# Selectivity and noise amplification in a two-gas sensor array

## Statement

An array of $m\ge 2$ sensors responds to small changes $x_1$, $x_2$ in the partial pressures of two gases about a working point. Its output vector is

$$y=a_1x_1+a_2x_2+e .$$

The sensitivity vectors $a_1,a_2$ are known and non-zero, with lengths $A_1,A_2$ and angle $w$ between them, $0<w<\pi$. The noise $e$ has zero mean, is independent from channel to channel, and has the same standard deviation $s$ in each. Both $x_1$ and $x_2$ are unknown constants. Standard error means the standard deviation of an unbiased estimate.

**Result 1.** The least standard error of a linear unbiased estimate of $x_1$ is

$$\sigma_1=\frac{s}{A_1\sin w}.$$

If the noise is Gaussian, the same bound holds for every unbiased estimate of finite variance. Exchanging the gases gives $\sigma_2=s/(A_2\sin w)$.

If $x_2$ is known, the least error is $s/A_1$. The factor $1/\sin w$ is therefore the noise amplification caused by the unknown second gas.

**Result 2.** Let a separate reference reading of gas 2 be unbiased, with standard error $\tau$ and noise independent of $e$. Put $S=\sin w$ and $\kappa=A_2\tau/s$. The least standard error of a linear unbiased estimate of $x_1$ becomes

$$\sigma_1=\frac{s}{A_1}\,G,\qquad G=\sqrt{\frac{1+\kappa^2}{1+\kappa^2S^2}} .$$

**Result 3.** Let $\cos w\neq0$. The one-gas estimate $a_1\cdot y/A_1^2$, which ignores gas 2, has a smaller mean-square error than the best linear unbiased two-gas estimate without a reference exactly when $|x_2|<\sigma_2$.

## Dimensional analysis

Rotating the output space leaves the noise covariance $s^2I$ unchanged, so the linear bound depends on the sensitivity vectors through $A_1$, $A_2$ and $w$. The pressures of the two gases may be given separate units $P_1$ and $P_2$, because the model never compares $x_1$ with $x_2$. With $V$ for voltage, the dimensions are

$$[\sigma_1]=P_1,\quad [s]=V,\quad [A_1]=V/P_1,\quad [A_2]=V/P_2,\quad [\tau]=P_2 .$$

Without a reference, $A_2$ is the one quantity that contains $P_2$, so it cannot enter. What remains is $\sigma_1A_1/s=f(w)$. A reference adds one group, $\kappa=A_2\tau/s$, and $\sigma_1A_1/s=G(\kappa,w)$.

At fixed $s,A_2,w,\tau$ the error varies as $1/A_1$ throughout, with no crossover in $A_1$.

## Regimes and crossovers

A crossover is the point where two neighbouring leading forms are equal. The table gives $\sigma_1A_1/s$ with its leading correction. The first two rows have no reference.

| Regime | $\sigma_1A_1/s$ |
|---|---|
| $w\to0$ | $\dfrac1w\left(1+\dfrac{w^2}{6}\right)$ |
| $w=\pi/2-\delta$, $\delta\to0$ | $1+\dfrac{\delta^2}{2}$ |
| $\kappa\to0$, fixed $w$ | $1+\tfrac12\kappa^2\cos^2w$ |
| $1\ll\kappa\ll1/S$ | $\kappa\left(1+\dfrac{1}{2\kappa^2}-\dfrac{\kappa^2S^2}{2}\right)$ |
| $\kappa\to\infty$, fixed $w$ | $\dfrac1S\left(1-\dfrac{\cot^2w}{2\kappa^2}\right)$ |
| $S\to0$, fixed $\kappa$ | $\sqrt{1+\kappa^2}\left(1-\dfrac{\kappa^2S^2}{2}\right)$ |

For $w\to\pi$, replace $w$ by $\pi-w$ in the first row.

**Angle.** The forms $1/w$ and $1$ meet at $w=1$ rad, or 57.3 degrees, where the full amplification is 1.19. With a reference, the divergence at small angle is cut off at $\sqrt{1+\kappa^2}$. This ceiling meets $1/S$ at $S=1/\sqrt{1+\kappa^2}$.

**Reference error.** For $S\ll1$ the forms $1$, $\kappa$ and $1/S$ meet at $\kappa=1$ and $\kappa=1/S$. In terms of $\tau$ these crossovers are

$$\tau=\frac{s}{A_2},\qquad \tau=\frac{s}{A_2S}=\sigma_2 .$$

A reference thus begins to help substantially when its error falls below the array's own error for gas 2. At the geometric centre, $\kappa=S^{-1/2}$, the full expression gives $G=\kappa$.

**Array noise.** At fixed $\tau$ and $S\ll1$, increasing $s$ passes through three regimes:

$$\sigma_1\simeq\frac{s}{A_1S},\qquad \sigma_1\simeq\frac{A_2\tau}{A_1},\qquad \sigma_1\simeq\frac{s}{A_1}.$$

The crossovers lie at $s=A_2\tau S$ and $s=A_2\tau$. On the plateau between them the leading error does not depend on $s$. The error of the reference, passed on through the overlap of the two sensitivity vectors, sets it.

**Sensitivity to gas 2.** At fixed $s,\tau,w$, changing $A_2$ changes $\kappa$ in proportion. The crossovers are $A_2=s/\tau$ and $A_2=s/(\tau S)$.

## Palladium and platinum gates: hydrogen and ammonia

Gas 1 is hydrogen and gas 2 is ammonia. The model array has one palladium-gate and one platinum-gate field-effect sensor, with voltage outputs. Its sensitivities are assumed:

| Gate | Hydrogen, mV/Pa | Ammonia, mV/Pa |
|---|---|---|
| Palladium | $p_1$ = 10 | $p_2$ = 3 |
| Platinum | $q_1$ = 8 | $q_2$ = 3 |

The noise per reading is assumed to be 0.1 mV in each channel. All numbers below belong to this model.

The vectors are $a_1=(p_1,q_1)$ and $a_2=(p_2,q_2)$. Their angle is 6.34 degrees and the amplification is 9.06. The hydrogen error is 70.7 mPa with ammonia unknown and 7.81 mPa with ammonia known. The ammonia error is 213 mPa. By Result 3, ignoring ammonia gives the smaller mean-square hydrogen error as long as the ammonia change stays below that last value in magnitude.

An ammonia reference has its crossovers at $\tau$ = 23.6 mPa and 213 mPa. Three assumed reference errors, one in each regime, give these hydrogen errors:

| $\tau$, mPa | $\kappa$ | Leading form, mPa | With correction, mPa | Full result, mPa |
|---|---|---|---|---|
| 5 | 0.212 | 7.81 | 7.98 | 7.98 |
| 50 | 2.12 | 16.6 | 18.0 | 17.8 |
| 1000 | 42.4 | 70.7 | 69.1 | 69.2 |

In each row the correction brings the value closer to the full result.

The reference error $\tau$ is varied in the figure, on a logarithmic axis, with the noise held at 0.1 mV and the four sensitivities as in the model; the hydrogen error is plotted on a linear axis. The full result rises from 7.81 mPa for a precise reference to 70.7 mPa for a poor one, and it rounds off the corners of the leading forms at the two crossovers.

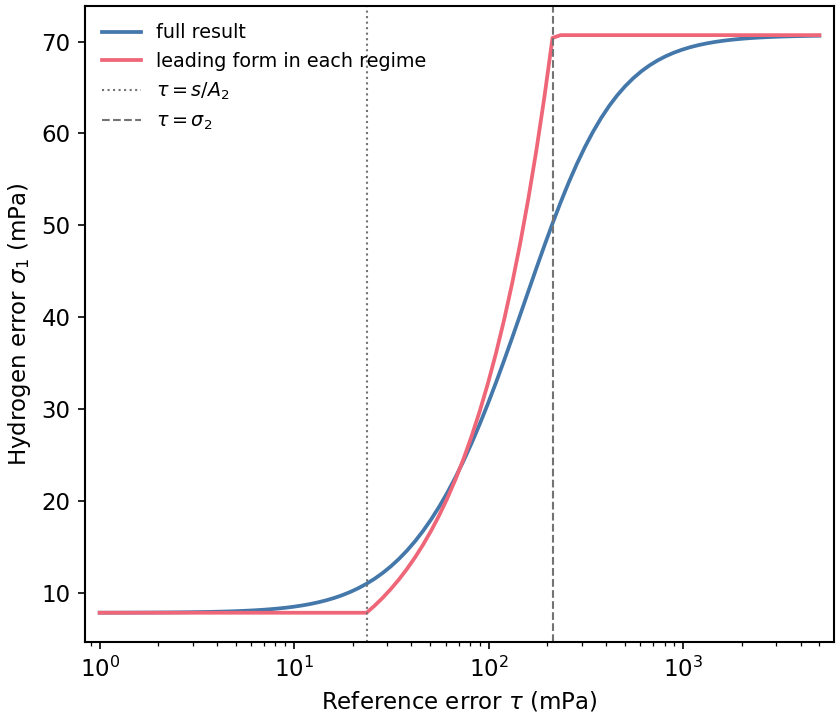

**Averaging.** The mean of $N$ independent array readings at fixed $x_1,x_2$ has noise $s/\sqrt N$. If one reference reading with $\tau$ = 50 mPa is kept unchanged, the plateau ends near $N=(s/A_2\tau S)^2$ = 18.2. Four readings lower the hydrogen error by a factor of 1.16, against a factor of 2 without the reference.

### Scaling with the platinum gate's ammonia sensitivity

Hold the positive values $p_1,p_2,q_1$ fixed and vary $q_2\ge0$, without a reference. Define $\rho=p_1q_2/(q_1p_2)$, the ratio of the two gates' ammonia-to-hydrogen sensitivity ratios. Then

$$\sigma_1=\frac{s}{q_1}\,\frac{\sqrt{1+(q_1/p_1)^2\rho^2}}{|1-\rho|}.$$

The limits are

$$\rho\to0:\ \frac{s}{q_1}(1+\rho),\qquad \rho\to\infty:\ \frac{s}{p_1}\left(1+\frac1\rho\right),$$

$$\rho=1+\delta,\ \delta\to0:\quad \frac{sA_1}{p_1q_1|\delta|}\left(1+\frac{q_1^2}{A_1^2}\delta\right).$$

For small $\rho$ the platinum gate alone sets the hydrogen error, and for large $\rho$ the palladium gate does. These limiting errors are 12.5 mPa and 10 mPa. At $\rho=1$ the gates have equal selectivity and the gases cannot be separated; here that occurs at $q_2$ = 2.40 mV/Pa.

Above this point, the near-singular and large-$\rho$ forms meet at $\delta=A_1/q_1$, or $q_2$ = 6.24 mV/Pa. Below it, the corresponding forms would meet at $|\delta|=A_1/p_1>1$, which requires $q_2<0$. There is thus no lower crossover in the stated range.

The model has $\delta$ = 0.250. The near-singular form gives 64.0 mPa, its correction raises this to 70.3 mPa, and the full result is 70.7 mPa.

## Proofs

### Result 1

A linear estimate has the form $b\cdot y$. (A constant added to it must vanish, as the case $x_1=x_2=0$ shows.) Its mean equals $x_1$ for all $x_1,x_2$ exactly when

$$b\cdot a_1=1,\qquad b\cdot a_2=0 .$$

Its variance is $s^2|b|^2$. Take the part of $a_1$ normal to $a_2$:

$$u=a_1-\frac{a_1\cdot a_2}{A_2^2}\,a_2,\qquad |u|^2=A_1^2-\frac{(a_1\cdot a_2)^2}{A_2^2}=A_1^2\sin^2w .$$

The two conditions give $b\cdot u=1$. By the Cauchy–Schwarz inequality $1\le|b||u|$, so the standard error is at least $s/|u|$. The choice $b=u/|u|^2$ meets both conditions, since $u\cdot a_1=|u|^2$ and $u\cdot a_2=0$, and it attains the bound.

For Gaussian noise of known $s$, the Fisher information matrix for $(x_1,x_2)$ is

$$J=\frac1{s^2}\begin{pmatrix}A_1^2&A_1A_2\cos w\\A_1A_2\cos w&A_2^2\end{pmatrix},\qquad (J^{-1})_{11}=\frac{s^2}{A_1^2\sin^2w}.$$

The Cramér–Rao theorem makes $(J^{-1})_{11}$ a lower bound on the variance of any unbiased estimate of $x_1$.

### Result 2

Multiply the reference reading by $s/\tau$. It becomes another channel with noise $s$, insensitive to gas 1 and with sensitivity $s/\tau$ to gas 2. The enlarged vectors are $(a_1,0)$ and $(a_2,s/\tau)$. The first keeps its length $A_1$, and their angle $w'$ satisfies

$$\sin^2w'=1-\frac{A_2^2\cos^2w}{A_2^2+s^2/\tau^2}=1-\frac{\kappa^2\cos^2w}{1+\kappa^2}=\frac{1+\kappa^2S^2}{1+\kappa^2}.$$

Result 1 with $w'$ in place of $w$ gives $G=1/\sin w'$.

### Result 3

The one-gas estimate has variance $s^2/A_1^2$ and bias $x_2A_2\cos w/A_1$. Its mean-square error is smaller than $\sigma_1^2$ when

$$s^2+x_2^2A_2^2\cos^2w<\frac{s^2}{\sin^2w}.$$

Since $1/\sin^2w-1=\cos^2w/\sin^2w$, division by $A_2^2\cos^2w$ leaves $x_2^2<s^2/(A_2^2\sin^2w)=\sigma_2^2$.

### Regime forms

The angle rows follow from $\sin w=w-w^3/6+\dots$ and $\cos\delta=1-\delta^2/2+\dots$. For small $\kappa$, $G^2=1+\kappa^2(1-S^2)+\dots$, and the square root halves the correction. For large $\kappa$,

$$G^2=\frac1{S^2}\,\frac{1+\kappa^{-2}}{1+\kappa^{-2}S^{-2}}=\frac1{S^2}\left(1-\frac{\cot^2w}{\kappa^2}+\dots\right).$$

Between the crossovers, write $G=\kappa(1+\kappa^{-2})^{1/2}(1+\kappa^2S^2)^{-1/2}$ and expand both factors. Expanding the last factor alone, at fixed $\kappa$, gives the row for $S\to0$.

### Two-gate formula

For two channels $A_1A_2\sin w=|p_1q_2-q_1p_2|$, so $\sigma_1=sA_2/|p_1q_2-q_1p_2|$. Substituting $q_2=\rho q_1p_2/p_1$ gives

$$A_2=p_2\sqrt{1+(q_1/p_1)^2\rho^2},\qquad |p_1q_2-q_1p_2|=q_1p_2|\rho-1| ,$$

and their quotient is the stated formula. Its first-order expansions in $\rho$ and $1/\rho$ come from $1/|1-\rho|$, because the square root contributes at second order. Near $\rho=1$ the square root is $(A_1/p_1)(1+\delta q_1^2/A_1^2+\dots)$, which gives the near-singular form.